\section*{Apparent voltage exponent of conductive anodic filament life}

\subsection*{Problem}

Two copper conductors in a glass-reinforced BT (bismaleimide-triazine) resin package substrate lie a distance $L$ apart. A constant voltage $V>0$ is applied between them from time zero, at constant temperature and humidity. Failure is modelled as two consecutive stages. First the glass-resin interface debonds and opens a moist path between the conductors, which takes a time $t_1>0$ that does not depend on $V$. Then a conductive anodic filament grows along this path from the anode and reaches the cathode after a further time $t_2$.

\begin{enumerate}
\item[(a)] From an ohmic model of growth, show that $t_2=BL^2/V$ with a constant $B$, and find the apparent voltage exponent of the life by differentiation.
\item[(b)] Find the exponent again from the symmetries of the growth process, without solving a growth equation.
\item[(c)] State what each route assumes, and show what the premises contribute to the result.
\item[(d)] Evaluate a model substrate with $L=100\,\mu\mathrm{m}$ at $V=10\,\mathrm{V}$, and examine the extrapolation of its life from two higher test voltages.
\end{enumerate}

\subsection*{Conventions}

The life $t_f$ and the fraction $f$ of the life spent in growth are
\begin{equation}
t_f=t_1+t_2,\qquad f=\frac{t_2}{t_f}.
\label{eq:life}
\end{equation}
The apparent voltage exponent is the negative local slope of life against voltage on logarithmic axes,
\begin{equation}
n=-\frac{d\ln t_f}{d\ln V}=-\frac{V}{t_f}\,\frac{dt_f}{dV},
\label{eq:def}
\end{equation}
taken at fixed spacing, temperature and humidity. The logarithm of a dimensional quantity means the logarithm of its ratio to a fixed reference, and the reference drops out of the derivative. With this sign, a life that shortens as the voltage rises has $n>0$. Both routes are to give
\begin{equation}
n=f,\qquad 0<n<1.
\label{eq:result}
\end{equation}

\subsection*{(a) Route A: integration of a growth law}

\paragraph{Step 1: the current.}
Take the debonded path to be a straight channel of length $L$ and uniform cross-section $A$, filled with an electrolyte of constant conductivity $\sigma$. Let $x$ be the length of the filament, measured from the anode, with $x=0$ at $t=t_1$. Treat the filament as a perfect conductor at the anode potential, and take the voltage drops at the two interfaces with the electrolyte to be zero. The whole voltage then falls across the remaining column of electrolyte, which is treated as a one-dimensional resistor of resistance $(L-x)/(\sigma A)$. By Ohm's law the current is
\begin{equation}
I=\frac{\sigma A V}{L-x}.
\label{eq:current}
\end{equation}

\paragraph{Step 2: the speed of the tip.}
Let a constant fraction $\eta$ of the current form filament material at the tip, with $z$ elementary charges passed per formula unit. Let this material have molar volume $\Omega$ and fill a constant fraction $\varphi$ of the channel cross-section. By Faraday's law, with the Faraday constant $F$, it forms at the molar rate $\eta I/(zF)$. The volume of the filament therefore grows as
\begin{equation}
\varphi A\,\frac{dx}{dt}=\frac{\eta\,\Omega}{zF}\,I .
\label{eq:faraday}
\end{equation}
When \eqref{eq:current} is inserted, the area cancels and leaves
\begin{equation}
\frac{dx}{dt}=\frac{V}{2B\,(L-x)},\qquad
B=\frac{zF\varphi}{2\eta\,\Omega\,\sigma}.
\label{eq:growth}
\end{equation}
The coefficient $B$ is positive, has the unit $\mathrm{V\,s/m^2}$, and contains neither $V$ nor $L$.

\paragraph{Step 3: the growth time.}
Separate the variables in \eqref{eq:growth} and integrate from the end of debonding:
\begin{equation}
V\,(t-t_1)=2B\int_0^x (L-x')\,dx'=B\left[L^2-(L-x)^2\right].
\label{eq:integral}
\end{equation}
The root of this quadratic that starts at $x=0$ is
\begin{equation}
x(t)=L\left[1-\sqrt{1-\frac{V\,(t-t_1)}{BL^2}}\,\right].
\end{equation}
The filament bridges the gap when the square root vanishes. The speed in \eqref{eq:growth} diverges at that moment, but the integral in \eqref{eq:integral} is finite at $x=L$. Hence
\begin{equation}
t_2=\frac{BL^2}{V},\qquad t_f=t_1+\frac{BL^2}{V}.
\label{eq:tf}
\end{equation}

\paragraph{Step 4: the exponent.}
Because $t_1$ does not depend on the voltage,
\begin{equation}
\frac{dt_f}{dV}=-\frac{BL^2}{V^2}=-\frac{t_2}{V}.
\end{equation}
Substitution in the definition \eqref{eq:def} gives
\begin{equation}
n=\frac{BL^2/V}{t_1+BL^2/V}=\frac{t_2}{t_1+t_2}=f .
\label{eq:nA}
\end{equation}
Both times are positive and finite, so the numerator is positive and smaller than the denominator. Thus $0<n<1$, which completes \eqref{eq:result}.

\paragraph{Step 5: the dependence on voltage.}
Define the crossover voltage $V_*$ as the voltage at which the two stages take equal times. Then \eqref{eq:tf} and \eqref{eq:nA} become
\begin{equation}
V_*=\frac{BL^2}{t_1},\qquad
t_f=t_1\left(1+\frac{V_*}{V}\right),\qquad
n=\frac{1}{1+V/V_*}.
\label{eq:cross}
\end{equation}
One more differentiation gives
\begin{equation}
\frac{dn}{d\ln V}=-\frac{V/V_*}{(1+V/V_*)^2}=-n\,(1-n)<0 .
\label{eq:slope}
\end{equation}
The exponent therefore falls steadily with voltage. It tends to 1 as $V/V_*\to0$, equals $1/2$ at $V=V_*$, and tends to 0 as $V/V_*\to\infty$, where the life tends to $t_1$.

\subsection*{(b) Route B: symmetry and Euler's relation}

\paragraph{Step 1: the class of processes.}
Describe the growth stage by a list $y$ of any number of state variables, such as the length and shape of the filament and the composition of the electrolyte. Suppose that every rate is proportional to the applied voltage and that time does not appear explicitly:
\begin{equation}
\frac{dy}{dt}=V\,G(y)\quad (t>t_1),\qquad y(t_1)=y_0 .
\label{eq:class}
\end{equation}
The function $G$ is left unspecified. Failure occurs when $y$ first reaches a fixed set of bridged states. Neither $G$, nor $y_0$, nor this set depends on $V$ or on $t_1$. Suppose also that the solution is unique up to failure and that growth takes a finite, non-zero time. Write the life as $T(t_1,V)$, with the starting time and the voltage regarded as independent arguments.

\paragraph{Step 2: a shift of time.}
If $y(t)$ solves \eqref{eq:class}, then $y(t-s)$ solves the same equation with starting time $t_1+s$, for any $s>-t_1$. It passes through the same states, each at a time shifted by $s$. By uniqueness it is the solution for that starting time, so
\begin{equation}
T(t_1+s,V)=T(t_1,V)+s .
\end{equation}
It follows that $T$ is differentiable in its first argument, with
\begin{equation}
\frac{\partial T}{\partial t_1}=1 .
\label{eq:shift}
\end{equation}

\paragraph{Step 3: a stretch of time.}
For any $\lambda>0$ define $\tilde y(t)=y(t/\lambda)$. The chain rule gives
\begin{equation}
\frac{d\tilde y}{dt}=\frac{V}{\lambda}\,G(\tilde y),\qquad \tilde y(\lambda t_1)=y_0 .
\end{equation}
Thus $\tilde y$ is the solution for the voltage $V/\lambda$ and the starting time $\lambda t_1$. It reaches each state at $\lambda$ times the original time, and this includes the first bridged state. Therefore
\begin{equation}
T(\lambda t_1,\,V/\lambda)=\lambda\,T(t_1,V).
\label{eq:scale}
\end{equation}
The life is a homogeneous function of degree one in the pair $t_1$ and $1/V$.

\paragraph{Step 4: Euler's relation.}
Choose $\lambda=V/V_r$ in \eqref{eq:scale}, with a fixed reference voltage $V_r$. This gives $T(t_1,V)=(V_r/V)\,T(Vt_1/V_r,V_r)$, in which the voltage enters through a prefactor and through the first argument. By \eqref{eq:shift}, $T$ is then continuously differentiable in both arguments. Differentiating \eqref{eq:scale} with respect to $\lambda$ at $\lambda=1$ gives Euler's relation,
\begin{equation}
t_1\,\frac{\partial T}{\partial t_1}-V\,\frac{\partial T}{\partial V}=T .
\label{eq:euler}
\end{equation}
Inserting \eqref{eq:shift} leaves
\begin{equation}
-V\,\frac{\partial T}{\partial V}=T-t_1=t_2 .
\label{eq:sens}
\end{equation}

\paragraph{Step 5: the exponent.}
The debonding time does not change with the voltage, so the partial derivative in \eqref{eq:sens} is the derivative required in \eqref{eq:def}. Division by $T=t_f$ gives
\begin{equation}
n=1-\frac{t_1}{t_f}=\frac{t_2}{t_f}=f .
\label{eq:nB}
\end{equation}
Since $0<t_1<t_f$, the exponent lies strictly between 0 and 1. This is \eqref{eq:result}, obtained without any equation of Route A.

\paragraph{Step 6: the dependence on spacing.}
Add the premise that the dimensional quantities of the growth stage are $L$, $V$ and a single coefficient $\kappa$ with the unit of a mobility, $\mathrm{m^2/(V\,s)}$, all dimensionless ratios being held fixed. By the Buckingham theorem, $t_2=C\,L^aV^b\kappa^c$ with a pure number $C$. Matching the powers of metre, volt and second requires
\begin{equation}
a+2c=0,\qquad b-c=0,\qquad -c=1 .
\end{equation}
The unique solution is $a=2$, $b=c=-1$, so that
\begin{equation}
t_2=\frac{C}{\kappa}\,\frac{L^2}{V}.
\end{equation}
This has the form \eqref{eq:tf} with $B=C/\kappa$, where the dimensional argument leaves $C$ undetermined.

\subsection*{(c) What each route assumes}

\paragraph{Both routes.}
The two stages are consecutive, with no growth before debonding is complete. The debonding time is positive and independent of the bias. Voltage, temperature and humidity are constant. Failure is the arrival at a bridged state whose definition does not involve the voltage.

\paragraph{Route A.}
The channel is uniform and one-dimensional, and its electrolyte is ohmic with constant conductivity. The filament, the interfaces and the external circuit take none of the voltage. Growth follows Faraday's law with constant $\eta$, $z$, $\Omega$ and $\varphi$. These premises yield the trajectory $x(t)$, the factor $L^2$ and the value of $B$, as well as the exponent.

\paragraph{Route B.}
All rates are proportional to $V$ and have no explicit dependence on time. The initial state is fixed, the solution is unique, and the growth time is finite and non-zero. No geometry or transport mechanism is specified, so the route yields $n=f$ but no value of $B$. The premise of a single length and a single coefficient enters in Step 6, after the exponent has been found. Equation \eqref{eq:growth} is the special case $y=x$, $G=1/[2B(L-x)]$ of \eqref{eq:class}, so the premises of Route A imply those of Route B.

Each of the following four cases changes one premise and keeps the others.

\paragraph{A series resistance.}
Put a constant resistance $R_s$ in series with the channel, and define the length $\ell=\sigma AR_s$. The denominator of \eqref{eq:current} becomes $L-x+\ell$, and the integration gives
\begin{equation}
t_2=\frac{2B}{V}\int_0^L (L-x+\ell)\,dx=\frac{B\,(L^2+2\ell L)}{V}.
\end{equation}
The rate is still proportional to $V$, so Steps 1 to 5 of Route B apply and $n=f$. The second length removes the premise of Step 6, and $t_2$ is no longer proportional to $L^2$. The identity $n=f$ thus does not require the square law in spacing.

\paragraph{An interfacial voltage drop.}
Let the interfaces take a constant voltage $V_0$, with $0<V_0<V$. Then $V-V_0$ replaces $V$ in \eqref{eq:growth}, and
\begin{equation}
t_2=\frac{BL^2}{V-V_0},\qquad n=f\,\frac{V}{V-V_0}.
\end{equation}
The rate is no longer proportional to $V$, and the exponent exceeds the growth fraction. The inequality $n>1$ reduces to $t_2V_0>t_1(V-V_0)$, that is, to $(V-V_0)^2<V_*V_0$. Within this range the upper bound in \eqref{eq:result} is lost.

\paragraph{Debonding that depends on bias.}
Let the debonding time have its own exponent $p=-d\ln t_1/d\ln V$. The chain rule, with \eqref{eq:shift} and \eqref{eq:sens}, gives $-V\,dt_f/dV=t_2+p\,t_1$, and hence
\begin{equation}
n=f+(1-f)\,p .
\end{equation}
The exponent is the mean of the two stage exponents, 1 and $p$, weighted by the shares of the life. Since $f<1$, it equals $f$ if and only if $p=0$.

\paragraph{Failure at a current limit.}
Let failure be declared when the current reaches a fixed value $I_c$. By \eqref{eq:current} the remaining gap is then $g=\sigma AV/I_c$, which is taken to be smaller than $L$. Equation \eqref{eq:integral} at $x=L-g$, differentiated with $g$ proportional to $V$, gives
\begin{equation}
t_2=\frac{B\,(L^2-g^2)}{V},\qquad n=f\,\frac{L^2+g^2}{L^2-g^2}.
\end{equation}
The failure state now depends on the voltage, and the exponent exceeds $f$. The equality is recovered as $g/L\to0$.

\subsection*{(d) The model substrate}

Return to the premises of Route A, and assume the model parameters $t_1=200\,\mathrm{h}$, $\sigma=0.0001\,\mathrm{S/m}$, $\eta=0.01$, $z=2$, $\Omega=40\,\mathrm{cm^3/mol}$ and $\varphi=0.5$. The numbers that follow belong to this model and are not measured properties of BT resin. Equation \eqref{eq:growth} gives $B=0.335\,\mathrm{V\,h}/\mu\mathrm{m}^2$. For $L=100\,\mu\mathrm{m}$ and $V=10\,\mathrm{V}$, equations \eqref{eq:tf} and \eqref{eq:nA} give
\begin{equation}
t_2=335\,\mathrm{h},\qquad t_f=535\,\mathrm{h},\qquad n=f=0.626.
\end{equation}
The crossover voltage is $V_*=16.8\,\mathrm{V}$. The operating voltage lies below it, so growth takes more than half of the life. At the same spacing the exponent varies with voltage as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $t_2$ (h) & $t_f$ (h) & $n=f$ \\
\hline
5 & 670 & 870 & 0.770 \\
10 & 335 & 535 & 0.626 \\
50 & 67.0 & 267 & 0.251 \\
100 & 33.5 & 234 & 0.143 \\
\hline
\end{tabular}
\end{center}

Let $t_a$ and $t_b$ be the lives at two test voltages $V_a<V_b$. By \eqref{eq:def}, the power law through these two points has the exponent
\begin{equation}
\bar n=\frac{\ln(t_a/t_b)}{\ln(V_b/V_a)}
=\frac{1}{\ln(V_b/V_a)}\int_{V_a}^{V_b} n(V')\,\frac{dV'}{V'} .
\end{equation}
This is the mean of the growth fraction over the logarithmic test interval, so \eqref{eq:slope} places it between $n(V_b)$ and $n(V_a)$. At every voltage below $V_a$ it follows that $\bar n<n<1$. Integrating this inequality over the logarithm of the voltage, from an operating voltage $V<V_a$ up to $V_a$, gives
\begin{equation}
t_a\left(\frac{V_a}{V}\right)^{\bar n}<t_f(V)<t_a\,\frac{V_a}{V}.
\end{equation}
The fitted power law therefore underestimates the life at the lower voltage, and scaling the whole life as $1/V$ overestimates it. For $V_a=50\,\mathrm{V}$ and $V_b=100\,\mathrm{V}$ the fitted exponent is $\bar n=0.193$. At $10\,\mathrm{V}$ the two extrapolations give $365\,\mathrm{h}$ and $1335\,\mathrm{h}$, on either side of the model life of $535\,\mathrm{h}$.

The model life bends around $V_*=16.8\,\mathrm{V}$, from a slope approaching $-1$ at low voltage towards the constant debonding time at high voltage, as the plot on logarithmic axes shows for $L=100\,\mu\mathrm{m}$ and $t_1=200\,\mathrm{h}$. Both test points lie on the flat side of this bend, where debonding takes most of the life. The two extrapolations are straight lines that meet the curve at $V_a$ and depart from it ever further as the voltage falls, the fitted power law below it and the $1/V$ scaling above it.

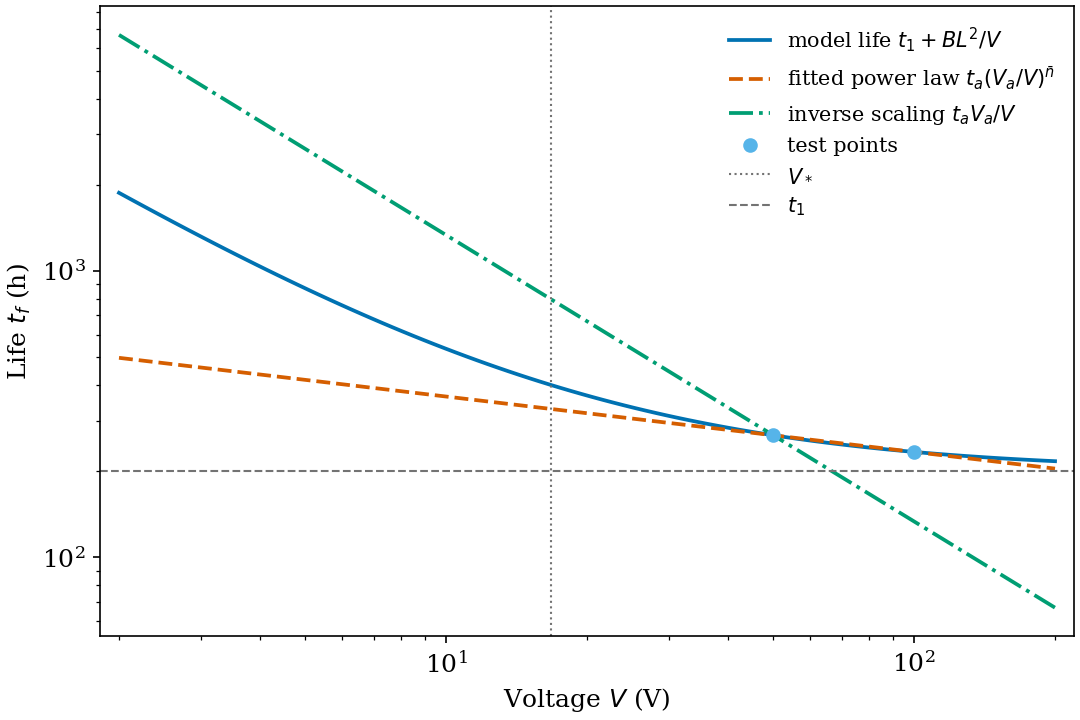

By \eqref{eq:tf} the life is linear in $1/V$, so the same two test points determine both constants:
\begin{equation}
t_1=\frac{V_bt_b-V_at_a}{V_b-V_a},\qquad
BL^2=\frac{V_aV_b\,(t_a-t_b)}{V_b-V_a}.
\end{equation}
Inserted in \eqref{eq:tf} and \eqref{eq:nA}, they return the life of $535\,\mathrm{h}$ and the exponent $n=0.626$ at $10\,\mathrm{V}$.